# Why gold leaves some electrons free: a comparison with acetic acid

Add sodium acetate to hydrochloric acid and the acetate ions pick up protons, making acetic acid. When the two amounts are equal, some protons are still free, because acetic acid is weak.

Gold in n-type silicon does the same with electrons. Shallow donors supply them, $N_D=10^{15}$ per cm³, and each neutral gold atom on a lattice site can capture one and become Au⁻. The solid curves come from solving charge neutrality for uniform silicon in equilibrium at 300 K, with rough typical values for the energy levels.

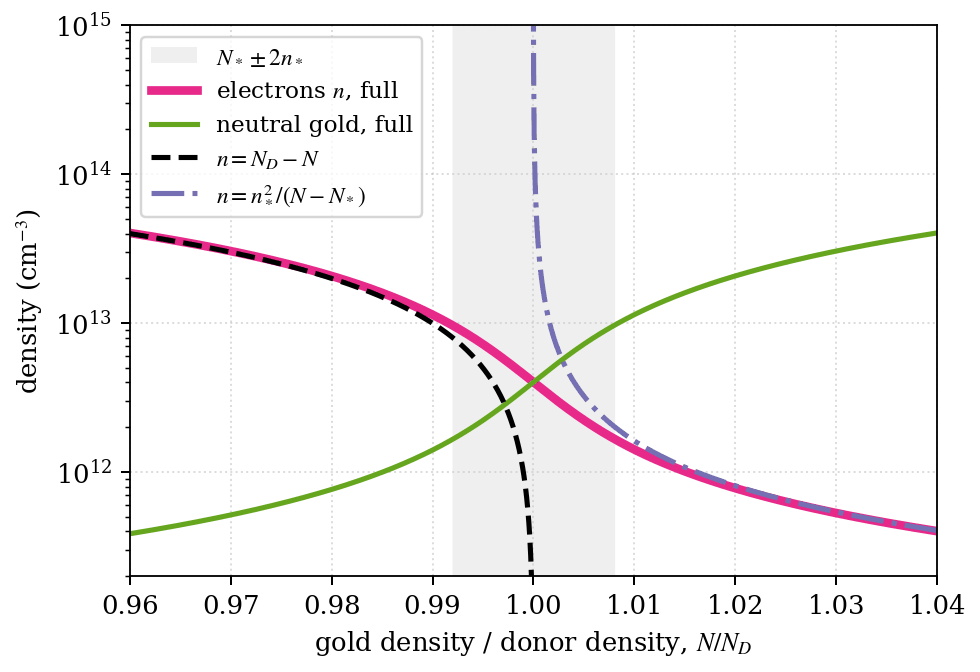

The black dashed line is the limit of perfect capture: every gold atom takes an electron, and none remain free at $N/N_D=1$. The magenta curve follows this line on the left, then leaves it and passes through equality at a finite height.

**What carries over**

Capture needs two partners, a free electron and a neutral gold atom. If every electron were captured at equality, both partners would be gone and capture would stop. Release from Au⁻ would continue, so the perfectly captured state cannot last. Balance requires

$$\frac{n\,[\mathrm{Au^0}]}{[\mathrm{Au^-}]}=n_1,$$

where $n$ is the free-electron density and $n_1$ is a constant that plays the part of the acid constant $K_a$.

Throughout the plotted range nearly all the donor electrons sit on gold, so $[\mathrm{Au^-}]\approx N_D$ and the product $n\,[\mathrm{Au^0}]$ is nearly constant. On a logarithmic axis this makes the magenta and green curves mirror images, one falling as the other rises, about the height where they cross. Square that height, divide by $N_D$, and you have $n_1\approx1.6\times10^{10}$ cm⁻³.

Now set the beaker beside it. For 1 M acetic acid, with $K_a=1.8\times10^{-5}$ M, the free fraction of protons is about $\sqrt{1.8\times10^{-5}}=0.0042$. Divide the crossing height by $N_D$ and compare: in these relative terms, gold holds its electrons about as well as acetate holds its protons in a 1 M solution.

The right side of the figure is a buffer. At $N/N_D=1.04$ the excess gold, $4\times10^{13}$ cm⁻³, is almost all neutral, so

$$n\approx\frac{n_1N_D}{[\mathrm{Au^0}]}=\frac{1.6\times10^{25}}{4\times10^{13}}=4\times10^{11}\ \mathrm{cm^{-3}}.$$

Check this against the magenta curve at the right edge. The blue dash-dotted line is this buffer rule. It fails close to equality, where it counts only the excess gold as neutral and misses the atoms that have released their electrons.

**What changes**

*The origin of the weakness.* An electron on gold must gain about 0.55 eV to reach the conduction band, so $n_1$ is small because release costs energy. Acetic acid gives up its proton in water with almost no heat taken in or given out near room temperature. Its $K_a$ is small mainly because the ions formed order the water around them, which lowers the entropy.

Heating therefore separates the two systems. Near room temperature, the acid's constant hardly moves with warming. In silicon at 400 K, with the band gap and level depths held fixed, the electron density at equality would be about 18 times higher. The grey band, whose width is proportional to that density, would then be wider than the whole horizontal axis drawn here.

*The stirring.* A beaker can be mixed until every drop has the same composition. Gold atoms are effectively frozen in place at room temperature, and their density may differ from one part of a crystal to another. A variation of just ±1 percent around $N_D$ already covers the entire grey band. Such a crystal would contain regions from both sides of the crossing, some with several times more free electrons than others, and no single point on the magenta curve would describe it.